Gravitational loss in a horizontal laminar sampling tube

I want the fraction of airborne grit that settles onto the floor of a straight horizontal tube before it reaches the counter. The plan is to follow one particle to the wall, convert its landing distance into a gas flow, and add up the flow that carries doomed particles.

1. Premises and conventions

The tube is a horizontal circular cylinder of inner diameter d_t = 2R and length L. I put x along the axis, downstream from the inlet at x = 0. I put y vertically upward and z horizontally across the tube, both measured from the axis.

I assume the following.

(a) The gas has constant density and viscosity, and its flow is steady, laminar and fully developed from x = 0 on, with no slip at the wall. The particles do not disturb it.
(b) Relative to the gas, every particle moves straight down with the same constant settling speed v_s > 0, from the inlet until contact. Inertial lag, diffusion, lift, electric forces and changes of drag near the wall are thereby left out.
(c) A particle is a point for the purpose of contact. It is lost when its centre reaches the wall, and it stays there.
(d) The number concentration c₀ is uniform over the inlet cross-section and constant in time.

The lost fraction P is the number of particles deposited per unit time divided by the number entering per unit time.

2. The gas velocity on a vertical chord

Under (a) the Hagen–Poiseuille profile holds. With mean speed U it reads

u = 2U (1 − r²/R²), r² = y² + z².

The prefactor follows from the definition of the mean:

∫₀ᴿ 2U (1 − r²/R²) 2πr dr = 4πU (R²/2 − R²/4) = πR²U.

By (b) a particle has no velocity in the z direction, because the gas moves along x and settling acts along y. Each particle therefore stays in its vertical plane z = constant. That plane cuts the cross-section in a chord running from y = −h to y = +h, where

h = √(R² − z²).

On this chord R² − y² − z² = h² − y², so

u = (2U/R²)(h² − y²).

3. Where a particle lands

The equations of motion are

dx/dt = u(y, z), dy/dt = −v_s.

Dividing the first by the second removes the time:

dx = −(u/v_s) dy.

A particle that enters at height y₀ reaches the floor at y = −h. Integrating from y₀ down to −h and reversing the limits gives its landing distance

x_land = G(y₀)/v_s, G(y₀) = ∫ u dy from −h to y₀.

G is the gas flow per unit width in z that passes below the entry height. Explicitly,

G(y₀) = (2U/R²)(h² y₀ − y₀³/3 + 2h³/3).

Since u > 0 inside the chord, G rises strictly with y₀. It starts at G(−h) = 0 and ends at

G(h) = (2U/R²)(4h³/3) = 8U h³/(3R²).

A particle is lost if x_land ≤ L, which is the condition

G(y₀) ≤ v_s L.

4. The lost flow on one chord

There are two cases.

If G(h) > v_s L, there is one critical height y_c with G(y_c) = v_s L. Particles entering below it are lost and those entering above it leave the tube. The gas flow per unit width that carries the lost particles is G(y_c), which equals v_s L. I do not need y_c itself to know this flow.

If G(h) ≤ v_s L, even a particle entering at the top of the chord lands in time. The whole chord is lost, and its flow per unit width is G(h).

Both cases are contained in

lost flow per unit width = min[v_s L, 8U h³/(3R²)].

Particles cross the inlet plane with axial velocity u, so their number flux there is c₀u. Multiplying the lost gas flow by c₀ therefore gives the rate at which doomed particles enter. Each particle either lands or leaves within the time 2R/v_s, since no chord is longer than 2R. Once the inlet has been fed for that long, the deposition rate equals this entry rate.

5. Reduction to one parameter

I define

ε = 3 v_s L/(4 d_t U) = 3 v_s L/(8RU).

Then v_s L = (8RU/3) ε. With ζ = z/R the chord has h³ = R³(1 − ζ²)^(3/2), and the flow of the full chord is (8RU/3)(1 − ζ²)^(3/2). Both entries of the minimum share the factor 8RU/3.

I integrate over z, with dz = R dζ, and divide by the total flow πR²U. The factor c₀ cancels. Using the symmetry between ζ and −ζ,

P = (16/(3π)) ∫₀¹ min[ε, (1 − ζ²)^(3/2)] dζ.

This holds for every ε ≥ 0.

6. Evaluating the integral for 0 ≤ ε ≤ 1

The two entries are equal where (1 − ζ²)^(3/2) = ε, that is at

ζ = s, s = √(1 − ε^(2/3)).

For ζ < s the smaller entry is ε. For ζ > s it is (1 − ζ²)^(3/2). Hence

P = (16/(3π)) [ε s + J], J = ∫ (1 − ζ²)^(3/2) dζ from s to 1.

In J I substitute ζ = cos θ, so dζ = −sin θ dθ and (1 − ζ²)^(3/2) = sin³θ. The upper limit ζ = 1 becomes θ = 0. The lower limit ζ = s becomes θ = φ with cos φ = s and 0 ≤ φ ≤ π/2, so that

sin φ = √(1 − s²) = ε^(1/3), φ = arcsin(ε^(1/3)).

The minus sign reverses the limits, and

J = ∫ sin⁴θ dθ from 0 to φ.

To integrate the fourth power I differentiate a product:

d(sin³θ cos θ)/dθ = 3 sin²θ cos²θ − sin⁴θ = 3 sin²θ − 4 sin⁴θ.

Integrating from 0 to φ and solving for J gives

J = (3/4) ∫₀^φ sin²θ dθ − (1/4) sin³φ cos φ.

The remaining integral is (φ − sin φ cos φ)/2. Therefore

J = (3/8) φ − (3/8) sin φ cos φ − (1/4) sin³φ cos φ
  = (3/8) arcsin(ε^(1/3)) − (3/8) ε^(1/3) s − (1/4) ε s.

Adding ε s turns the last term into +(3/4) ε s. Multiplication by 16/(3π) gives 4/π for the ε s term and 2/π for the other two:

P = (2/π) [2 ε s − ε^(1/3) s + arcsin(ε^(1/3))], 0 ≤ ε ≤ 1.

This is the result I wanted.

7. Complete loss

For ε ≥ 1 the entry (1 − ζ²)^(3/2) is the smaller one on the whole interval, since it never exceeds 1. The integral is then J with φ = π/2, which equals 3π/16, and

P = (16/(3π))(3π/16) = 1.

The closed form joins this value: at ε = 1 it has s = 0 and arcsin 1 = π/2, so P = 1. The last particle to land enters at the top of the central chord, which is the longest one and carries the largest flow per unit width.

8. Slope, bound and choice of tube

Differentiating P = (16/(3π))[ε s + J] with respect to ε, I get three terms inside the bracket: s, ε ds/dε, and −(1 − s²)^(3/2) ds/dε from the moving lower limit of J. Because (1 − s²)^(3/2) = ε, the last two cancel. Thus

dP/dε = (16/(3π)) s.

The slope is positive for 0 < ε < 1, so the loss rises steadily with ε until it is complete. As ε → 0, s → 1 and P/ε → 16/(3π).

The minimum in section 5 never exceeds ε, which gives the bound

P ≤ 16ε/(3π) = v_s L d_t/Q, Q = πd_t²U/4.

The right-hand side is the settling speed times the plan area of the tube, divided by the volume flow. Written with Q, the parameter is

ε = 3π v_s L d_t/(16Q).

At fixed volume flow a wider tube therefore loses more for 0 < ε < 1, as long as the premises still hold: the slower gas gives the particles more time than the longer fall takes away.

The lost fraction starts out along the plan-area bound, then bends away below it and levels off into complete loss at ε = 1. The curves show P and the bound 16ε/(3π) against ε, with the bound capped at 1 because no more than all the grit can be lost. Since P depends on ε alone, no other parameter has to be fixed.

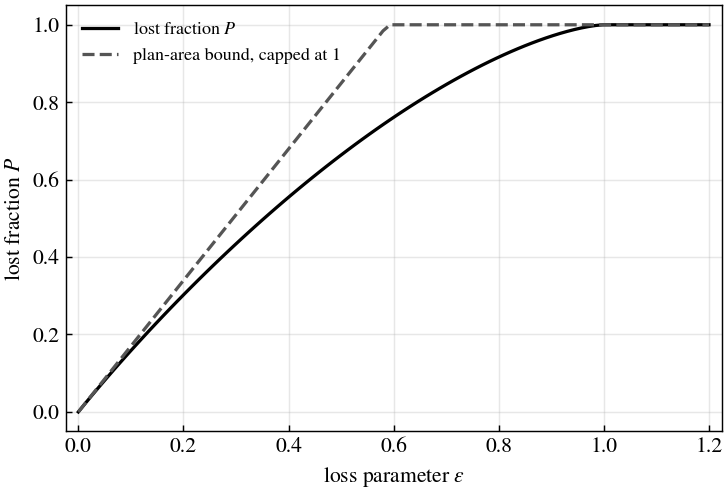

9. Which part of the inlet is emptied

The critical height also has a closed form. I set y_c = h t in G(y_c) = v_s L and multiply out:

3t − t³ + 2 = 4ε R³/h³.

With t = 2 sin α the left side becomes 2 sin 3α + 2, by the identity 3 sin α − 4 sin³α = sin 3α. Hence sin 3α = 2εR³/h³ − 1 and

y_c = 2h sin{(1/3) arcsin(2εR³/h³ − 1)}, |z| ≤ sR.

The principal arcsine keeps α between −π/6 and π/6, so t stays between −1 and 1 as required. Grit that reaches the counter entered above this curve. Grit entering at |z| > sR is lost from every height.

10. Illustration: alumina grit in an argon line

I treat a model of this line, with spherical grit of one diameter, d_p = 5 µm. The particle density ρ_p = 4000 kg/m³, the gas density ρ_g = 1.6 kg/m³ and the gas viscosity μ = 2.2 × 10⁻⁵ Pa s are assumed round parameters. The results below belong to this model.

The horizontal run has d_t = 10 mm, L = 2 m and U = 1 m/s, and g = 9.81 m/s².

For the settling speed I use Stokes drag, whose conditions are a rigid sphere, no slip at its surface and creeping flow around it. Weight minus buoyancy balances the drag:

(π/6) d_p³ (ρ_p − ρ_g) g = 3πμ d_p v_s,

so

v_s = (ρ_p − ρ_g) g d_p²/(18μ) = 2.48 mm/s.

Two Reynolds numbers test the flow premises. For the tube, ρ_g U d_t/μ = 727, below the bound of 2000 that I assume for laminar flow. For the particle, ρ_g v_s d_p/μ = 9.00 × 10⁻⁴, below the bound of 0.1 that I assume for creeping flow.

The loss parameter and the half-width are

ε = 3 v_s L/(4 d_t U) = 0.371, s = √(1 − ε^(2/3)) = 0.695.

Since ε lies between 0 and 1, the closed form applies:

P = 0.521.

So 52.1 percent of the entering grit stays in the tube and 47.9 percent reaches the counter. The plan-area bound gives 0.631, which lies above P as it must.

At the inlet, sR = 3.48 mm: grit entering farther than this from the central vertical plane is lost from every height. In the central plane the critical height is y_c = −0.866 mm, measured from the axis.

Suppose the counter, which samples the whole outflow and counts every particle in it, reports 0.5 particles per cm³ of gas. The outflow carries the fraction 1 − P of the entering particles in the same volume of gas, so the concentration at the inlet is

c₀ = 0.5 cm⁻³/(1 − P) = 1.04 cm⁻³.